**Uncorrelated interfaces in a Mo/Si mask blank: what growth smoothing does to the scatter reduction**

A multilayer mirror scatters light because each of its interfaces is rough. If the errors of different interfaces are independent, their scattered waves add in intensity, while the specular waves add in amplitude. The scatter relative to the specular beam is then lower than for a stack that copies one rough profile through all its interfaces. For amplitudes that fall as qʲ with depth, the reduction factor is (1 − q)/(1 + q). This text examines the premise of independence for a growth-smoothed mask blank, in which each layer inherits part of the profile beneath it.

**Model and conventions**

Light of wavelength λ = 13.5 nm arrives at normal incidence, and k = 2π/λ. Interfaces are numbered j = 0, 1, 2, … from the top down. Refractive indices are set to one when path lengths are computed. Successive interfaces (Mo on Si, Si on Mo) reflect with opposite signs. A layer thickness t = λ/4 adds a round-trip phase 2kt = π, which cancels the sign change, so all reflected contributions are in phase.

Interface j contributes the amplitude qʲ to the reflected wave, in units of the top contribution, with 0 < q < 1. The factor q describes the loss of amplitude per interface, and multiple scattering is left out. The stack is deep enough for the sums over j to run to infinity.

Let hⱼ(x, y) be the height error of interface j, positive towards the vacuum. All interfaces have the same power spectral density P(f) at the spatial frequency f considered. Equal rms values alone would not ensure this, because two profiles of equal rms can distribute their roughness differently over f.

A raised interface shortens the round trip by 2hⱼ. With the time factor exp(−iωt′), where t′ is time, its contribution becomes

qʲ exp(−2ikhⱼ) ≈ qʲ (1 − 2ikhⱼ), for 2k|hⱼ| ≪ 1.

The first term builds the specular beam and the second the scattered light. Roughness of frequency f scatters to the angle θ from the normal, with sin θ = λf. Near the specular direction, the contributions from different depths keep their common phase.

**Where independence enters**

Write Cᵢⱼ for the correlation of interfaces i and j at frequency f: their cross-spectrum divided by P(f), taken as real. Then Cⱼⱼ = 1. The scattered power per unit area of spatial frequency, divided by the specular power, is

4k² P(f) · R, with R = Σᵢ Σⱼ qⁱ⁺ʲ Cᵢⱼ / (Σⱼ qʲ)².

Fully replicated roughness has Cᵢⱼ = 1 for all pairs, so R = 1. R is therefore the scatter relative to that of a replicated stack.

Independence enters at one place: it sets Cᵢⱼ = 0 for i ≠ j. The double sum then shrinks to its diagonal, Σ q²ʲ = 1/(1 − q²). The denominator is 1/(1 − q)². Hence

R₀ = (1 − q)²/(1 − q²) = (1 − q)/(1 + q).

For N equal amplitudes, the diagonal gives N and the denominator N², so R₀ = 1/N.

**The first correction**

Now let the correlation depend on the separation d = |i − j|, and call it c_d. The pairs at separation d contribute

2 c_d Σⱼ q²ʲ⁺ᵈ = 2 c_d qᵈ/(1 − q²).

The factor 2 counts both orders of the pair. Dividing by the squared specular sum gives

R = R₀ [1 + 2q c₁ + 2q² c₂ + 2q³ c₃ + …].

The first correction comes from neighbouring interfaces. With c = c₁, its relative size is 2qc. A positive correlation raises the scatter, because neighbours then add partly in amplitude.

For N equal amplitudes there are N − 1 neighbouring pairs. To first order in the neighbour correlation, R = (1/N)[1 + 2(1 − 1/N)c].

**What growth smoothing does to the correlation**

Growth proceeds upwards, so interface j inherits from interface j + 1. At each spatial frequency let

hⱼ = c hⱼ₊₁ + nⱼ,

where nⱼ is new roughness, independent of everything below it. Multiplying by hⱼ₊₁ and averaging gives the neighbour correlation c. Each further layer supplies another factor c, so c_d = cᵈ. Equal spectra at all interfaces require nⱼ to have the spectral density (1 − c²)P.

The series is now geometric:

1 + 2 Σ (qc)ᵈ = (1 + qc)/(1 − qc), with d from 1 to infinity,

and therefore

R = [(1 − q)/(1 + q)] · [(1 + qc)/(1 − qc)].

The limits are as required: c = 0 returns R₀, and c = 1 gives R = 1. Expansion to first order in c returns R₀(1 + 2qc).

For the numbers, take an assumed q = 0.95. The independent result is then R₀ = 0.0256. The table compares it with the two correlated forms.

| Neighbour correlation c | R, first correction | R, all separations |
|---|---|---|
| 0.05 | 0.0281 | 0.0282 |
| 0.20 | 0.0354 | 0.0377 |
| 0.50 | 0.0500 | 0.0720 |
| 0.90 | 0.0695 | 0.328 |

The first correction can at most triple R₀, since 2qc < 2. The full sum can raise R₀ by the factor (1 + q)/(1 − q), which is 39 here.

**The correlation in the mask blank**

The value of c follows from a growth law. Let smoothing obey ∂h/∂z = ν∇²h, where z is the deposited thickness and ν a smoothing length. A ripple of frequency f decays as exp(−4π²νf²z). After one layer of thickness t = λ/4, with sin θ = λf,

c = exp(−4π²νf²t) = exp(−π²ν sin²θ/λ).

Long ripples thus pass through a layer with little loss, and these are the ripples that scatter close to the specular beam.

Take an assumed ν = 1 nm for both kinds of layer, and a ripple period 1/f = 200 nm. The scattering angle is 3.87 degrees, and the neighbour correlation is c = 0.9967.

The first correction is 2qc = 1.89, which exceeds the leading term 1. The series cannot be cut after this term. The sum over all separations multiplies R₀ by 36.6 and gives

R = 0.939, instead of R₀ = 0.0256.

To turn this into stray light, let a narrow ring of spatial frequencies around this f contain an assumed rms roughness σ = 0.1 nm. Integrating P over the ring gives σ², so the scattered fraction of the specular power is 4k²σ²R. Independent interfaces would give 0.0222 %; the growth-smoothed stack gives 0.814 %.

**Starting from the replicated end**

When c is close to 1, the shortfall from full replication is the more useful quantity. Subtracting R from 1 and collecting terms gives

1 − R = 2q(1 − c)/[(1 + q)(1 − qc)].

In the mask blank this is 0.0610. To first order in 1 − c it becomes 2q(1 − c)/(1 − q²), or 0.0648.

The denominator contains 1 − qc = (1 − q) + q(1 − c). It compares two losses per interface: 1 − q for the light and 1 − c for the memory of the profile. If the profile changes much more slowly with depth than the light decays, the light samples nearly one common profile and the reduction is lost.

Setting R = 1/2 gives the correlation at which half of the replicated scatter remains:

c½ = (3q − 1)/[q(3 − q)], for q ≥ 1/3.

For the assumed q this is 0.950. A correlation of that size, high as it is, already halves the scatter. At the ripple period used here, it would require a smoothing length of 15.4 nm.

The sum over all separations rises most steeply close to c = 1, where the first correction stays far below it. The figure shows both forms of R against the neighbour correlation c on a logarithmic scale, for q = 0.95, with the independent value R₀ and the half-scatter correlation c½ marked.

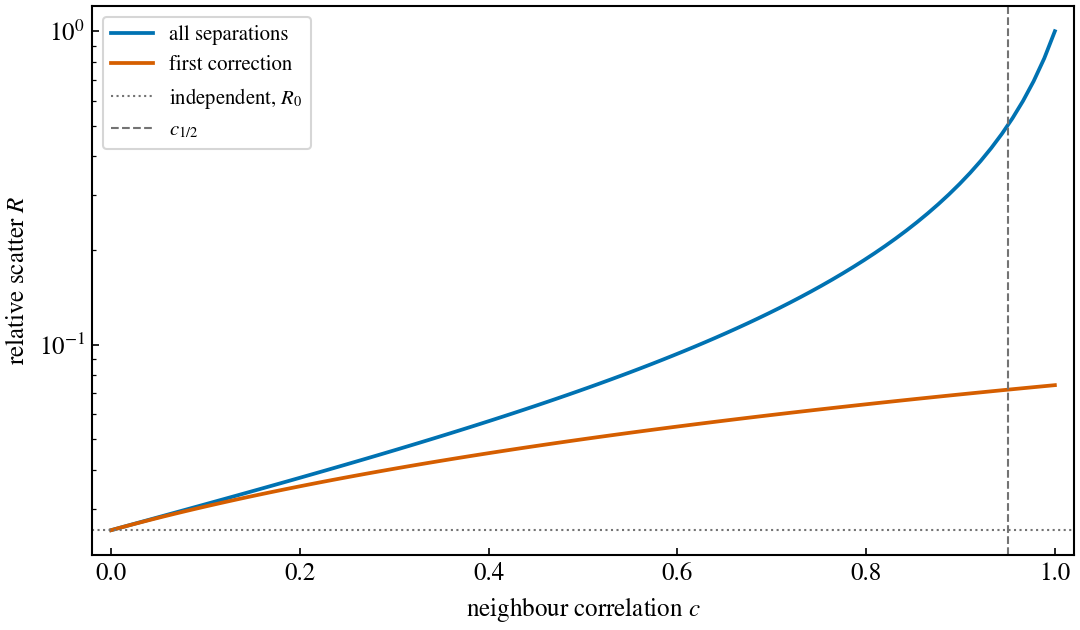

The independent formula demands far more smoothing. For the first correction 2qc to fall to 10 %, c must fall to 0.0526. Solving the growth law for ν at the same ripple period gives 884 nm.

A larger scattering angle does not rescue independence in this model. A wave that leaves into vacuum has sin θ ≤ 1, so c cannot fall below exp(−π²ν/λ) = 0.481. Neighbouring interfaces therefore remain correlated for every scattering direction.

**Checking the other two premises at this ripple period**

The near-specular premise neglects a phase slip. Light scattered at depth jt returns along a path whose phase is kjt(1 + cos θ) instead of 2kjt. The slip per interface is

φ = kt(1 − cos θ) = (π/2)(1 − cos θ).

Each pair term in the double sum gains the factor cos[(i − j)φ], and so does the replicated sum with which it is compared. Both sums remain geometric, and their ratio is

R(φ) = (1 − q²c²)(1 − 2q cos φ + q²) / [(1 − q²)(1 − 2qc cos φ + q²c²)].

Here φ = 0.00358 rad, and R changes from 0.9390 to 0.9396.

The deep-stack premise can be checked by cutting the sums at 80 interfaces, with the slip set to zero again. The correlated ratio is then 0.9449, and the independent ratio is 0.02650.

**Using the result**

Before (1 − q)/(1 + q) is entered in a flare budget, c has to be known at the spatial frequency that produces the flare. The test is 2qc ≪ 1. An rms value for each interface cannot supply c, because R depends on the cross-spectra between interfaces while the rms values fix none of them. For the model mask blank, the test fails at a ripple period of 200 nm, and the budget has to use R = 0.939.